\section*{Why is Hotelling's $T^2$ identical for all my training runs?}

I have traces from 25 epitaxy runs, one wafer per run, with 12 sensors sampled at 500 times. I unfolded them so that each run is one row of 6000 sensor-time columns, subtracted the column means and did a principal component analysis. All 24 components with nonzero variance went into the model, because I didn't want to throw anything away.

Then I computed $T^2$ for the same runs, hoping to find bad ones before using the model for monitoring. Every run gives 23.04. One of them has traces that are plainly far from the rest, and it gets 23.04 too. Is this a bug, or is there a reason for it?

\section*{Answer}

It is not a bug. With $N$ training runs and all $N-1$ nonzero components retained, every training run has
\begin{equation}
T_i^2=\frac{(N-1)^2}{N},
\label{eq:claim}
\end{equation}
whatever the traces look like. The scores, each divided by its own standard deviation, are built from an orthonormal basis that fills all the room $N$ centred runs have. Here is the derivation.

\subsection*{Premises and conventions}

Let $x_i\in\mathbb{R}^p$ be the unfolded trace of run $i$, written as a column vector, with $i=1,\dots,N$ and $N\ge 2$. For $J$ sensors and $K$ times, $p=JK$. The matrix $X$ has the rows $x_i^{\mathsf T}$, and $\mathbf 1$ is the column of $N$ ones. The mean, the centred data and the sample covariance are
\begin{equation}
\bar x=\frac1N\sum_{i=1}^N x_i,\qquad
\tilde X=X-\mathbf 1\bar x^{\mathsf T},\qquad
S=\frac{1}{N-1}\tilde X^{\mathsf T}\tilde X .
\label{eq:defs}
\end{equation}
Note the divisor $N-1$ in $S$. The principal directions $v_a$ are orthonormal eigenvectors of $S$ with eigenvalues $\lambda_a>0$, and the scores are $t_{ia}=(x_i-\bar x)^{\mathsf T}v_a$. With all nonzero components retained,
\begin{equation}
T_i^2=\sum_{a=1}^{r}\frac{t_{ia}^2}{\lambda_a},\qquad r=\operatorname{rank}S .
\label{eq:T2}
\end{equation}
The one assumption about the data is $r=N-1$. Step 1 says what it requires.

\subsection*{Step 1: when there are $N-1$ nonzero components}

If $Sv=0$, then $0=(N-1)\,v^{\mathsf T}Sv=|\tilde Xv|^2$, so $\tilde Xv=0$. The converse is immediate from \eqref{eq:defs}. Hence $S$ and $\tilde X$ have the same null space and the same rank.

The rows of $\tilde X$ span the same space as the $N-1$ differences $x_i-x_N$ with $i<N$, because each set can be written in terms of the other:
\begin{align}
x_i-x_N&=(x_i-\bar x)-(x_N-\bar x),\\
x_i-\bar x&=(x_i-x_N)-\frac1N\sum_{k=1}^{N}(x_k-x_N).
\end{align}
So $r\le N-1$, with equality exactly when these differences are linearly independent. That requires $p\ge N-1$ columns. The column count alone does not suffice: two identical runs, for example, make the differences dependent and lower the rank.

\subsection*{Step 2: standardised scores are orthonormal}

For each retained component define a vector with one entry per run,
\begin{equation}
u_a=\frac{\tilde Xv_a}{\sqrt{(N-1)\lambda_a}},\qquad
u_{ia}=\frac{t_{ia}}{\sqrt{(N-1)\lambda_a}} .
\label{eq:u}
\end{equation}
These vectors are orthonormal, since $\tilde X^{\mathsf T}\tilde X=(N-1)S$ and $Sv_b=\lambda_bv_b$:
\begin{equation}
u_a^{\mathsf T}u_b
=\frac{v_a^{\mathsf T}\tilde X^{\mathsf T}\tilde Xv_b}{(N-1)\sqrt{\lambda_a\lambda_b}}
=\frac{\lambda_b\,v_a^{\mathsf T}v_b}{\sqrt{\lambda_a\lambda_b}}
=\delta_{ab}.
\end{equation}
Solving \eqref{eq:u} for $t_{ia}$ and inserting it in \eqref{eq:T2} removes the eigenvalues:
\begin{equation}
T_i^2=(N-1)\sum_{a=1}^{r}u_{ia}^2 .
\label{eq:T2u}
\end{equation}

\subsection*{Step 3: the basis is complete}

The centred rows add up to zero, so $\mathbf 1^{\mathsf T}\tilde X=0$. By \eqref{eq:u} it follows that $\mathbf 1^{\mathsf T}u_a=0$ for every $a$. The vector $\mathbf 1/\sqrt N$ has unit length and is orthogonal to all the $u_a$.

With $r=N-1$, the vectors $u_1,\dots,u_{N-1}$ and $\mathbf 1/\sqrt N$ are $N$ orthonormal vectors in $\mathbb{R}^N$. They therefore form a basis, and their projectors add up to the identity:
\begin{equation}
\sum_{a=1}^{N-1}u_au_a^{\mathsf T}+\frac1N\mathbf 1\mathbf 1^{\mathsf T}=I .
\label{eq:complete}
\end{equation}

\subsection*{Step 4: read off the diagonal}

The $i$th diagonal element of \eqref{eq:complete} is
\begin{equation}
\sum_{a=1}^{N-1}u_{ia}^2=1-\frac1N .
\end{equation}
Equation \eqref{eq:T2u} then gives
\begin{equation}
T_i^2=(N-1)\left(1-\frac1N\right)=\frac{(N-1)^2}{N},
\end{equation}
which is \eqref{eq:claim}. The traces have dropped out. Given $r=N-1$, the value is fixed by the number of runs, so it cannot tell a bad training run from a good one.

\subsection*{What follows for your screening}

\textbf{Rescaling the columns does not help.} Multiplying the columns of $\tilde X$ by nonzero factors is multiplication by an invertible diagonal matrix. The rank remains $N-1$, and the proof applies to the rescaled data. The directions and eigenvalues may change, but $T_i^2$ does not.

\textbf{The residual is blank too.} Each $v_a=\tilde X^{\mathsf T}\tilde Xv_a/[(N-1)\lambda_a]$ lies in the row space of $\tilde X$. That space has dimension $N-1$, so the $N-1$ orthonormal $v_a$ span it. Every centred training run is reproduced completely, and its squared prediction error is zero.

\textbf{Clusters disappear as well.} The off-diagonal elements of \eqref{eq:complete} give $\sum_a u_{ia}u_{ja}=-1/N$ for $i\ne j$. The squared distance between two runs in standardised scores is therefore
\begin{equation}
\sum_{a=1}^{N-1}\frac{(t_{ia}-t_{ja})^2}{\lambda_a}
=(N-1)\left[2\left(1-\frac1N\right)+\frac2N\right]=2(N-1).
\end{equation}
All pairs are equally far apart.

\textbf{Keeping fewer components can restore contrast.} If $A<N-1$ components are retained, the sum in \eqref{eq:T2u} stops at $A$. Its terms are nonnegative and the $u_a$ have unit length, so
\begin{equation}
0\le T_{i,A}^2\le\frac{(N-1)^2}{N},\qquad
\sum_{i=1}^{N}T_{i,A}^2=(N-1)A .
\label{eq:partial}
\end{equation}
The total is fixed, but its division among the runs now depends on the data. The upper bound also means that no training run can cross a control limit set above $(N-1)^2/N$.

\textbf{A new run is not tied to this value.} A trace $x=\bar x+c\,v_1$ that was not used to compute $\bar x$ and $S$ has $T^2=c^2/\lambda_1$, which takes any nonnegative value as $c$ varies. The saturation belongs to the runs that built the model.

\subsection*{Numerical illustration: one bad run among 25}

Take $N=25$, $J=12$ and $K=500$, so $p=6000$. As a model, let the readings be dimensionless, each sensor having been divided by a fixed scale. All runs share a common trace $c_0$, except that run $i$ has its own window of $w=K/N=20$ samples. In that window all its sensors read $d_i$ too high. The windows do not overlap. The assumed deviations are $d_1=10$ for the bad run and $d_i=d=1$ for the others.

Let $Y=X-\mathbf 1c_0^{\mathsf T}$ and $P=I-\mathbf 1\mathbf 1^{\mathsf T}/N$. Since $P\mathbf 1=0$, centring gives $\tilde X=PX=PY$. The rows of $Y$ are orthogonal because the windows are disjoint. With $g=Jwd^2=240$, $m=d_1/d$ and $e_1$ the first unit vector of $\mathbb{R}^N$,
\begin{equation}
YY^{\mathsf T}=g\left[I+(m^2-1)e_1e_1^{\mathsf T}\right].
\end{equation}
Writing $q=Pe_1$, for which $|q|^2=1-1/N$, and using $P^2=P$, we get
\begin{equation}
\tilde X\tilde X^{\mathsf T}=g\left[P+(m^2-1)qq^{\mathsf T}\right].
\label{eq:gram}
\end{equation}
By \eqref{eq:u}, $\tilde X\tilde X^{\mathsf T}u_a=(N-1)\lambda_au_a$, so the eigenvectors of \eqref{eq:gram} with nonzero eigenvalue supply the $u_a$. One is $u_1=q/|q|$, with
\begin{equation}
(N-1)\lambda_1=g\left[1+(m^2-1)\left(1-\frac1N\right)\right]=23050.
\end{equation}
Every vector orthogonal to both $\mathbf 1$ and $q$ has eigenvalue $g$, which accounts for the other $N-2$ components. Thus $r=N-1$, as the theorem requires.

The entries of $q$ are $1-1/N$ for run 1 and $-1/N$ for the others. The first component therefore contributes
\begin{equation}
(N-1)u_{11}^2=\frac{(N-1)^2}{N},\qquad
(N-1)u_{i1}^2=\frac1N\quad(i\ne1).
\end{equation}
The diagonal of \eqref{eq:gram} gives the squared distances from the mean trace, and subtraction from \eqref{eq:claim} gives the share of the remaining components:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Bad run & Each other run\\
\hline
Squared distance $|x_i-\bar x|^2$ & 22128 & 268.4\\
$T^2$ from the first component & 23.04 & 0.04\\
$T^2$ from the other 23 components & 0 & 23.00\\
$T^2$ from all 24 components & 23.04 & 23.04\\
\hline
\end{tabular}
\end{center}

The bad run is 82.4 times as far from the mean as any other run in squared distance, and the first component singles it out. Adding the other 23 components, each divided by its own small variance, lifts every ordinary run to the same $T^2=23.04$ and removes the contrast.

The plot below shows $T^2$ against the number $A$ of retained components, largest eigenvalue first, for $N=25$ and $m=10$; only integer $A$ has a meaning, and the lines guide the eye. The bad run has its full value from the first component on. The mean of the other runs, which follows from the fixed total in \eqref{eq:partial}, rises by one with each further component and reaches the bad run only at $A=24$, when all components are retained.

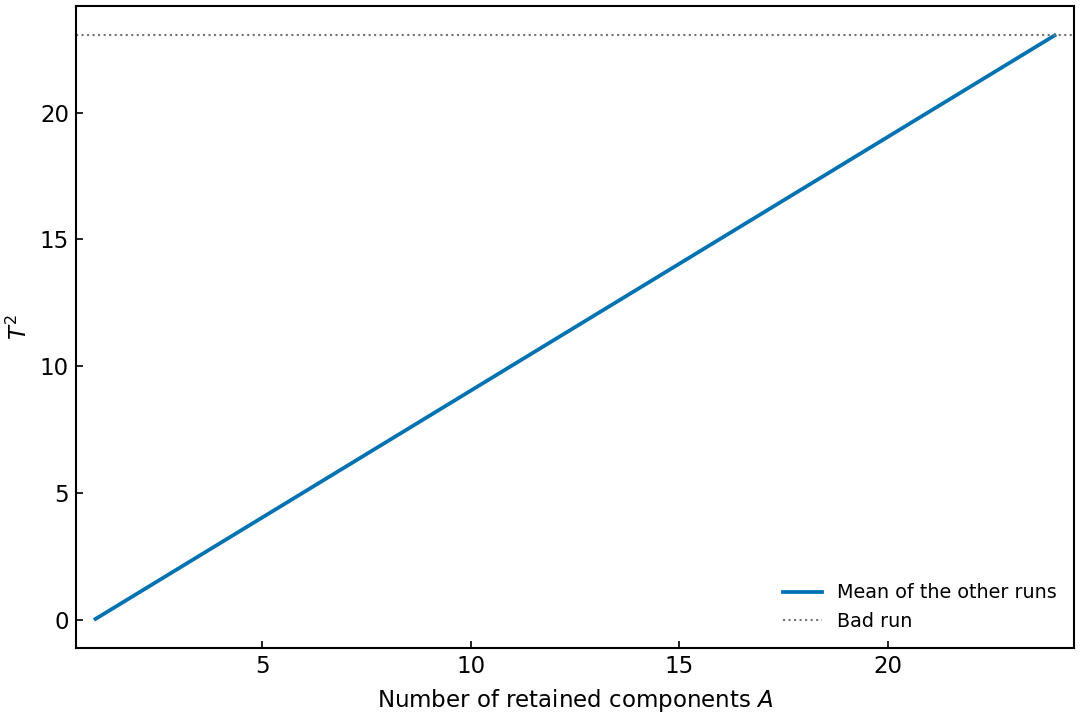

